# Two-configuration energy and force for a stretched bond

**Premises and conventions.** Atomic units are used, with lengths in bohr and energies in hartree. Two electrons move in the field of two identical cores of charge $+1$, clamped at $\mathbf A$ and $\mathbf B$ a distance $R$ apart:

$$\hat H=\hat h(1)+\hat h(2)+\frac1{r_{12}}+\frac1R,\qquad \hat h=-\tfrac12\nabla^2+v(|\mathbf r-\mathbf A|)+v(|\mathbf r-\mathbf B|).$$

The core potential $v(r)$ is real and local and tends to $-1/r$ at large $r$. The basis consists of one real, normalized $s$ function on each core, $a$ and $b$. They have the same fixed shape, move with their cores and have an overlap $S=\langle a|b\rangle$ with $0<S<1$. Repulsion integrals are written

$$(ij|kl)=\iint \frac{i(1)j(1)\,k(2)l(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

A prime is the total derivative with respect to $R$. The force is $F=-E'$, so a negative force is an attraction.

## Problem 1. Why two configurations?

Find the general singlet of even parity in this basis and its Hamiltonian matrix. Show that its energy is stationary under a rotation of the orbitals.

**Solution.**

*On the orbitals.* Inversion through the bond midpoint exchanges $a$ and $b$. The basis therefore holds one even and one odd orbital, each fixed up to a sign by normalization:

$$g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}} .$$

*On the missing third singlet.* A two-electron singlet has a symmetric spatial factor. Three such factors can be built: $\Phi_1=g(1)g(2)$, $\Phi_2=u(1)u(2)$ and $\Phi_3=[g(1)u(2)+u(1)g(2)]/\sqrt2$. The third is odd, and $\hat H$ commutes with inversion, so it does not couple to the first two. The general even singlet is

$$\Psi=c_1\Phi_1+c_2\Phi_2 ,$$

which with spin included reads $c_1|g\bar g|+c_2|u\bar u|$, a bar marking spin down. The restricted Hartree–Fock (RHF) function with a doubly occupied even orbital is $\Phi_1$.

*On the coupling.* In $\langle\Phi_1|\hat H|\Phi_2\rangle$, each one-electron term and the core repulsion carry a factor $\langle g|u\rangle=0$. The electron repulsion remains. With $h_{ij}=\langle i|\hat h|j\rangle$,

$$H_{11}=2h_{gg}+(gg|gg)+\frac1R,\qquad H_{22}=2h_{uu}+(uu|uu)+\frac1R,\qquad H_{12}=K=(gu|gu).\tag{1}$$

$K$ is the Coulomb integral of the real distribution $gu$ with itself. The Fourier transform $4\pi/k^2$ of the Coulomb kernel is positive, so $K>0$.

*On orbital response.* The rotation $g\to g+\kappa u$, $u\to u-\kappa g$ changes $\Psi$ in first order by $\sqrt2\,\kappa(c_1-c_2)\Phi_3$. This change is odd and has no matrix element of $\hat H$ with $\Psi$. The energy is thus stationary in $\kappa$ at every $R$, and there is no orbital response equation to solve.

## Problem 2. Which root, and which sign?

Minimize the energy over real coefficients with $c_1^2+c_2^2=1$, and find $c_2/c_1$.

**Solution.** Define

$$\bar H=\frac{H_{11}+H_{22}}2,\qquad \Delta=\frac{H_{22}-H_{11}}2,\qquad W=\sqrt{\Delta^2+K^2}.$$

*On normalization.* The choice $c_1=\cos\theta$, $c_2=-\sin\theta$ builds in the constraint:

$$E(\theta)=c_1^2H_{11}+c_2^2H_{22}+2c_1c_2K=\bar H-\Delta\cos2\theta-K\sin2\theta .$$

The subtracted part is the scalar product of $(\Delta,K)$ with a unit vector. It is largest when the two are parallel, that is, for $\cos2\theta=\Delta/W$ and $\sin2\theta=K/W$. Hence

$$E=\frac{H_{11}+H_{22}}2-\sqrt{\Delta^2+K^2}.\tag{2}$$

*On the sign.* The identity $\tan\theta=\sin2\theta/(1+\cos2\theta)$ gives

$$\frac{c_2}{c_1}=-\frac{K}{\Delta+\sqrt{\Delta^2+K^2}}.\tag{3}$$

Because $K>0$, we have $W>|\Delta|$, and the ratio is negative for either sign of $\Delta$. The double-angle formulas supply the weights:

$$c_1^2=\frac12\Big(1+\frac\Delta W\Big),\qquad c_2^2=\frac12\Big(1-\frac\Delta W\Big),\qquad 2c_1c_2=-\frac KW .\tag{4}$$

## Problem 3. Where does the derivative of the coefficients go?

The coefficients depend on $R$. Show that their derivatives drop out of $E'$, and find how they enter $E''$.

**Solution.** Let $\mathbf H$ be the $2\times2$ matrix of (1) and $\mathbf c$ its normalized lower eigenvector. Since $W>0$, the two roots $\bar H\pm W$ do not meet, and $\mathbf c$ is differentiable wherever $\mathbf H$ is. Differentiating $E=\mathbf c^T\mathbf H\mathbf c$ gives

$$E'=\mathbf c^T\mathbf H'\mathbf c+2\,\mathbf c'^T\mathbf H\mathbf c=\mathbf c^T\mathbf H'\mathbf c+E\,(\mathbf c^T\mathbf c)' .$$

*On the two conditions.* The second equality uses $\mathbf H\mathbf c=E\mathbf c$ at the distance in question. The last term vanishes because $\mathbf c^T\mathbf c=1$ at every distance, which is the norm of $\Psi$ since $\Phi_1$ and $\Phi_2$ stay orthonormal. Therefore

$$E'=c_1^2H_{11}'+c_2^2H_{22}'+2c_1c_2K' .\tag{5}$$

As a check, direct differentiation of (2) gives $E'=\bar H'-(\Delta\Delta'+KK')/W$, which is (5) with the weights (4) inserted.

*On the curvature.* The coefficients do change: the angle $2\theta$ is the polar angle of $(\Delta,K)$, so

$$\theta'=\frac{\Delta K'-K\Delta'}{2W^2}.$$

Write (5) as $E'=\bar H'-\Delta'\cos2\theta-K'\sin2\theta$ and differentiate again. The change of $\theta$ contributes $2\theta'(K\Delta'-\Delta K')/W=-4W\theta'^2$, so

$$E''=c_1^2H_{11}''+c_2^2H_{22}''+2c_1c_2K''-4W\theta'^2 .\tag{6}$$

The response of the coefficients leaves the force unchanged and lowers the curvature wherever $\theta'\neq0$.

## Problem 4. What do the primes contain?

Express the three matrix elements and their derivatives through integrals over $a$ and $b$.

**Solution.**

*On the meaning of "fixed by symmetry".* The orbitals still depend on $R$, through the motion of $a$ and $b$ and through $S$. By the product rule,

$$H_{11}'=\langle\Phi_1|\partial\hat H/\partial R|\Phi_1\rangle+2\langle\Phi_1'|\hat H|\Phi_1\rangle ,$$

and the other elements have corresponding terms. Differentiating the finished integrals includes both parts.

*On the integrals.* Four distinct repulsion integrals occur:

$$U=(aa|aa),\qquad J=(aa|bb),\qquad L=(aa|ab),\qquad X=(ab|ab).$$

Let the upper sign refer to $g$ and the lower to $u$, so that $H_+=H_{11}$ and $H_-=H_{22}$. The orbital densities are $(a^2+b^2\pm2ab)/[2(1\pm S)]$, and $gu=(a^2-b^2)/(2\sqrt{1-S^2})$. Insertion into (1) gives

$$h_\pm=\frac{h_{aa}\pm h_{ab}}{1\pm S},\qquad J_\pm=\frac{U+J\pm4L+2X}{2(1\pm S)^2},$$

$$H_\pm=2h_\pm+J_\pm+\frac1R,\qquad K=\frac{U-J}{2(1-S^2)} .\tag{7}$$

*On the derivatives.* The one-centre integral $U$ is constant, and so

$$H_\pm'=\frac{2(h_{aa}'\pm h_{ab}')}{1\pm S}+\frac{J'\pm4L'+2X'}{2(1\pm S)^2}-\frac1{R^2}\mp\frac{2S'(h_\pm+J_\pm)}{1\pm S},$$

$$K'=-\frac{J'}{2(1-S^2)}+\frac{2SS'K}{1-S^2}.\tag{8}$$

The terms in $S'$ come from keeping the orbitals normalized. The stationarity used in Problem 3 does not remove them.

## Problem 5. What cancels at dissociation?

Call a function short-ranged if it and its derivative fall faster than any power of $1/R$, and write $\simeq$ for equality up to such a function. Let $\varepsilon$ be the energy of one electron in $a$ with its own core alone. Take as premises

$$S\simeq h_{ab}\simeq L\simeq X\simeq0,\qquad h_{aa}\simeq\varepsilon-\frac1R,\qquad J\simeq\frac1R .\tag{9}$$

Find the RHF and two-configuration energies and forces at large $R$.

**Solution.** Equations (7) become

$$H_{11}\simeq H_{22}\simeq2\varepsilon+\frac U2-\frac1{2R},\qquad K\simeq\frac U2-\frac1{2R}.$$

The term $-1/(2R)$ in the diagonal elements is the sum of $-2/R$ from attraction to the other core, $1/(2R)$ from electron repulsion and $1/R$ from core repulsion.

*On the RHF force.* The RHF energy $H_{11}$ tends to a limit $U/2$ above that of two separate atoms, $2\varepsilon$, and

$$F_{\rm RHF}=-H_{11}'\simeq-\frac1{2R^2}.$$

To see the origin of this attraction, expand $\Psi$ in products of $a$ and $b$, with electron 1 written first:

$$\Psi=\frac12\Big(\frac{c_1}{1+S}+\frac{c_2}{1-S}\Big)(aa+bb)+\frac12\Big(\frac{c_1}{1+S}-\frac{c_2}{1-S}\Big)(ab+ba).$$

At large $R$ the ionic products $aa$ and $bb$ have energy $2\varepsilon+U-1/R$, and the neutral products have energy $2\varepsilon$. With $c_2=0$, the ionic products keep half the weight. The RHF force is thus half the attraction of an ion pair, which is spurious for two neutral atoms.

*On the two-configuration force.* Here $\Delta\simeq0$ while $K\to U/2>0$, so $W-K=\Delta^2/(W+K)\simeq0$. Equations (2) and (3) give

$$\frac{c_2}{c_1}\simeq-1,\qquad E\simeq\bar H-K\simeq2\varepsilon ,$$

and the ionic amplitude vanishes. In (5), the derivatives $H_{11}'$, $H_{22}'$ and $K'$ each approach $1/(2R^2)$, with weights $\tfrac12$, $\tfrac12$ and $-1$:

$$F\simeq-\Big(\frac1{4R^2}+\frac1{4R^2}-\frac1{2R^2}\Big)=0 .$$

Under the premises (9), the force falls faster than any power of $1/R$, and in particular $R^2F\to0$. The cancellation needs the coupling term: without $2c_1c_2K'$, the force would keep the RHF tail.

## Problem 6. Integrals for a pseudopotential model of Na₂

Treat each sodium atom as one valence electron outside a core with the model potential

$$v(r)=-\frac{\operatorname{erf}(r/r_c)}r+V_0\,e^{-r^2/r_c^2},$$

and take $a=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf A|^2}$, with $b$ the same function on $\mathbf B$. Find the integrals and their derivatives, and verify (9).

**Solution.**

*On the distributions.* The density $a^2$ is a unit Gaussian charge of exponent $2\alpha$. By the Gaussian product theorem, $ab$ is the same distribution moved to the midpoint and multiplied by $S=e^{-\alpha R^2/2}$. Two unit Gaussian charges of exponents $p$ and $q$, a distance $d$ apart, have the Coulomb energy

$$f_m(d)=\frac{\operatorname{erf}(\sqrt m\,d)}d,\qquad \frac1m=\frac1p+\frac1q,\qquad f_m(0)=2\sqrt{\frac m\pi}.$$

*On the core.* The first term of $v$ is minus the potential of a unit Gaussian charge of exponent $1/r_c^2$. The second term leads to an overlap of two Gaussians. A unit distribution of exponent $2\alpha$ at distance $d$ from a core therefore has the potential energy

$$w(d)=-f_\mu(d)+Ce^{-\mu d^2},\qquad \mu=\frac{2\alpha}{1+2\alpha r_c^2},\qquad C=V_0(\mu r_c^2)^{3/2}.$$

*On the kinetic energy.* With $r_B=|\mathbf r-\mathbf B|$, we have $-\tfrac12\nabla^2b=(3\alpha-2\alpha^2r_B^2)\,b$. The mean of $r_B^2$ over the midpoint Gaussian is $R^2/4+3/(4\alpha)$. The two-centre kinetic integral is thus $S\alpha(3-\alpha R^2)/2$, and its value $3\alpha/2$ at $R=0$ is the one-centre integral. Collecting terms,

$$\varepsilon=\frac{3\alpha}2+w(0),\qquad h_{aa}=\varepsilon+w(R),\qquad h_{ab}=S\Big[\frac\alpha2(3-\alpha R^2)+2w(R/2)\Big],$$

$$U=2\sqrt{\frac\alpha\pi},\qquad J=f_\alpha(R),\qquad L=Sf_\alpha(R/2),\qquad X=S^2U .$$

*On the derivatives.* With a dot for $d/dd$, the derivative with respect to the separation argument,

$$\dot f_m(d)=\frac{2\sqrt{m/\pi}\,e^{-md^2}-f_m(d)}d,\qquad \dot w(d)=-\dot f_\mu(d)-2\mu d\,Ce^{-\mu d^2}.$$

The ingredients of (8) are then

$$S'=-\alpha RS,\qquad h_{aa}'=\dot w(R),\qquad h_{ab}'=-\alpha Rh_{ab}+S\,[\dot w(R/2)-\alpha^2R],$$

$$J'=\dot f_\alpha(R),\qquad L'=-\alpha RL+\tfrac12S\dot f_\alpha(R/2),\qquad X'=-2\alpha RX .$$

*On the premises (9).* Each of $h_{ab}$, $L$ and $X$ is $S$ times a function that grows no faster than $R^2$. The other two remainders are

$$h_{aa}-\varepsilon+\frac1R=\frac{\operatorname{erfc}(\sqrt\mu\,R)}R+Ce^{-\mu R^2},\qquad J-\frac1R=-\frac{\operatorname{erfc}(\sqrt\alpha\,R)}R .$$

Since $\operatorname{erfc}y\le e^{-y^2}$ for $y\ge0$, all these functions and their derivatives are bounded at large $R$ by a power of $R$ times a decaying Gaussian. Hence (9) holds.

## Problem 7. Stretching the model Na₂ bond

Use the assumed parameters $r_c=$ 1.2 bohr, $V_0=$ 1.5 hartree and $\alpha=$ 0.05 bohr⁻². Find the equilibrium distance and the curvature there, and follow both forces as the bond is stretched. All results belong to this model.

**Solution.**

*On the separated atoms.* Problem 6 gives $\varepsilon=$ −0.1916 hartree and $U=$ 0.2523 hartree. The RHF limit lies $U/2=$ 3.43 eV above the two-configuration limit.

*On equilibrium.* The force from (5) and (8) vanishes at $R_e=$ 6.04 bohr, or 3.20 Å. There the energy lies 0.280 eV below $2\varepsilon$, and $c_2/c_1=$ −0.360. The first three terms of (6) add up to 0.00790 hartree/bohr², and the response of the coefficients subtracts 0.00185 hartree/bohr². The resulting curvature, 0.00605 hartree/bohr², is positive, so $R_e$ is a minimum.

*On stretching.* In the table, distances are in bohr, energies in hartree and forces in hartree/bohr.

| $R$ | $E-2\varepsilon$ | $c_2/c_1$ | $F$ | $F_{\rm RHF}$ | $2R^2F_{\rm RHF}$ |
|---|---|---|---|---|---|
| 4 | 0.0165 | -0.2423 | 0.0359 | 0.0333 | 1.07 |
| 8 | −0.00519 | -0.5541 | −0.00301 | −0.0133 | −1.70 |
| 12 | −2.27 × 10⁻⁴ | -0.8993 | −2.11 × 10⁻⁴ | −0.00739 | −2.13 |
| 16 | −2.69 × 10⁻⁶ | -0.9905 | −3.54 × 10⁻⁶ | −0.00257 | −1.31 |
| 20 | −5.71 × 10⁻⁹ | -0.9996 | −1.01 × 10⁻⁸ | −0.00129 | −1.03 |

*On the cancellation.* At $R=$ 16 bohr, the three terms of (5) are, in hartree/bohr:

- $c_1^2H_{11}'=$ 0.0012953
- $c_2^2H_{22}'=$ 6.6086 × 10⁻⁴
- $2c_1c_2K'=$ −0.0019526

The coupling term cancels the two diagonal terms to better than one percent and leaves $E'=$ 3.5 × 10⁻⁶ hartree/bohr.

At $R=$ 20 bohr, the RHF force is within ten percent of its limiting form $-1/(2R^2)$. At the same distance, $c_2/c_1$ is within one percent of $-1$, and the two-configuration force is smaller in magnitude than the RHF force by more than a factor of a thousand.

The plot below shows both forces against $R$ for $r_c=$ 1.2 bohr, $V_0=$ 1.5 hartree and $\alpha=$ 0.05 bohr⁻², together with the limiting form $-1/(2R^2)$. The two-configuration force changes from repulsion to attraction at $R_e=$ 6.04 bohr, passes through a shallow minimum and is close to zero beyond about 12 bohr. The RHF force has a deeper minimum and then approaches $-1/(2R^2)$ from below, keeping the spurious attraction of the ionic products.

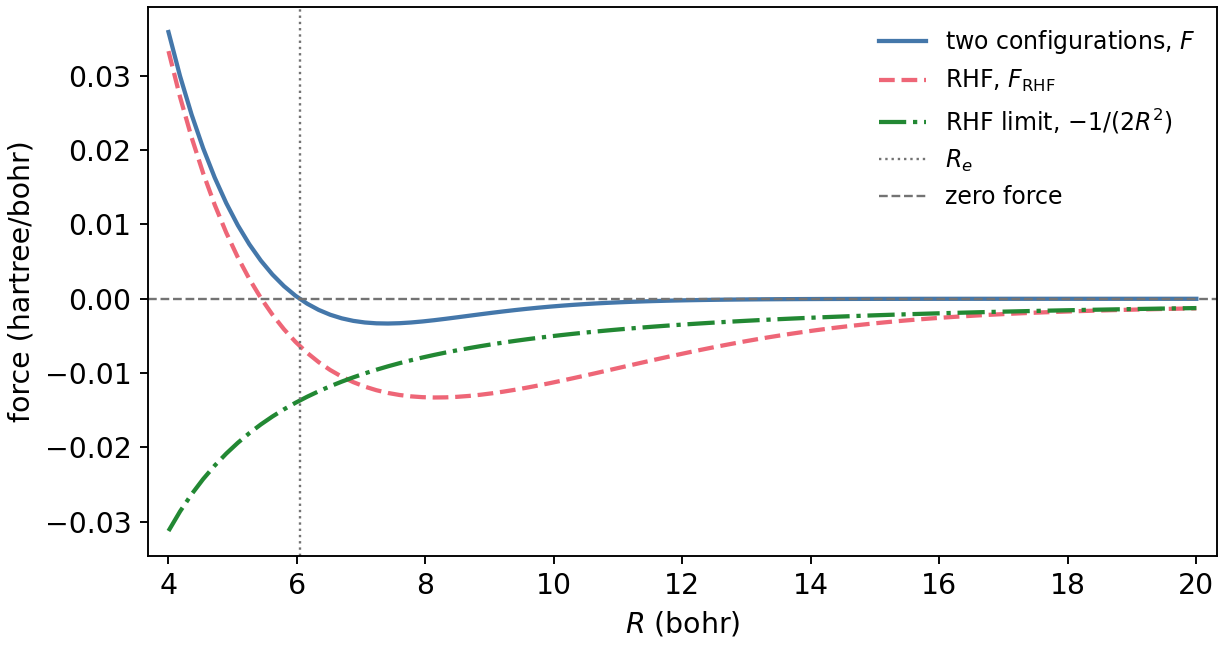

